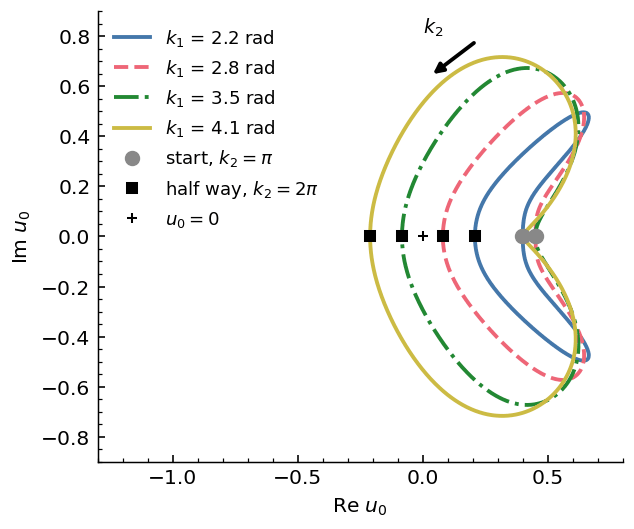

**The need.** An electron moves on a model square lattice in a magnetic field, with one third of a flux quantum through each square. Its wave is labelled by two angles, $k_1$ and $k_2$, and described by three complex numbers, one for each site of the repeating cell. The figure follows the first of them, $u_0$, for the middle of the three energy bands.

Somewhere $u_0$ vanishes, and around that point its phase makes a full turn: a vortex. A program must trap this vortex between two rings, each a line of constant $k_1$ along which $k_2$ runs through $2\pi$. Three conditions apply:

- Rounding and other errors may shift any value of $u_0$ by up to 0.10, in any direction. The vortex count must still be right.
- At least 0.03 must be left in reserve.
- The strip between the rings should be as narrow as possible.

You may use the four rings drawn, or two more at $k_1 = 2.5$ and $3.8$ rad. Which pair do you choose?

**How the method counts.** Stand on the small cross and watch a point travel once round a loop. If the cross lies outside the loop, your gaze swings back and forth and ends with zero net turns. If it lies inside, you make one full turn, counterclockwise as the arrow shows. The number of turns on the ring with larger $k_1$, minus the number on the other, is the net number of vortices between them.

This subtraction needs one precaution. A quantum state can be multiplied by any phase factor, so the phases here were chosen to vary smoothly from ring to ring and to close after each turn.

Go through the loops in order of $k_1$ and decide for each whether the cross is inside. The answer changes only once. The two rings on either side of that change are the tightest pair drawn.

**What an error can do.** Think of the true $u_0$ as a walker and the faulty value as a dog on a leash of length 0.10. If the walker always stays farther than 0.10 from the cross, the dog cannot pass round the other side of it, and both make the same number of turns. The setting to watch is therefore the *clearance*, the shortest distance from the loop to the cross. On every loop drawn, that shortest distance is found at the black square.

**Testing the pairs.** The squares of the tightest pair lie only about 0.08 from the cross. That is shorter than the leash, so this pair fails.

The widest pair, 2.2 and 4.1 rad, has a clearance of about 0.21 on both sides. It is safe, but the strip is 1.9 rad wide.

For the two extra rings, use the squares again. From 2.2 to 2.8 rad the square moves steadily towards the cross, so at 2.5 rad, midway between, the clearance should be close to

$$\frac{0.21+0.08}{2}\approx 0.145 .$$

Do the same with the green and yellow squares for 3.8 rad. You should get nearly the same distance, now on the other side of the cross.

Mixed pairs don't help. A pair is only as safe as its weaker ring, so any pair that includes 2.8 or 3.5 rad fails.

**The choice.** Take $k_1 = 2.5$ and $3.8$ rad. The strip is 1.3 rad wide, and the margin is

$$0.145-0.10\approx 0.04,$$

which is above the required 0.03. Since these clearances are interpolated, let the program confirm them by recording the smallest $|u_0|$ on each ring. It must also sample $k_2$ finely enough for the joined points to follow the loop round the cross.

**What the setting trades.** The squares shift by about 0.42 while $k_1$ grows by 1.9 rad, which is 0.22 per radian. For a strip of width $W$ (in radians) centred on the vortex, each ring is $W/2$ away, so the largest error it can bear is about

$$0.22\times\frac{W}{2}=0.11\,W .$$

Halve the strip and the values of $u_0$ must be twice as accurate. The count itself remains a whole number throughout: a poorer setting doesn't make it slightly wrong, but brings it closer to being wrong by a whole turn.

**Your turn.** A better program keeps its errors below 0.04, with the same reserve of 0.03. Which pair would you choose now, and how much clearance is left beyond error and reserve together?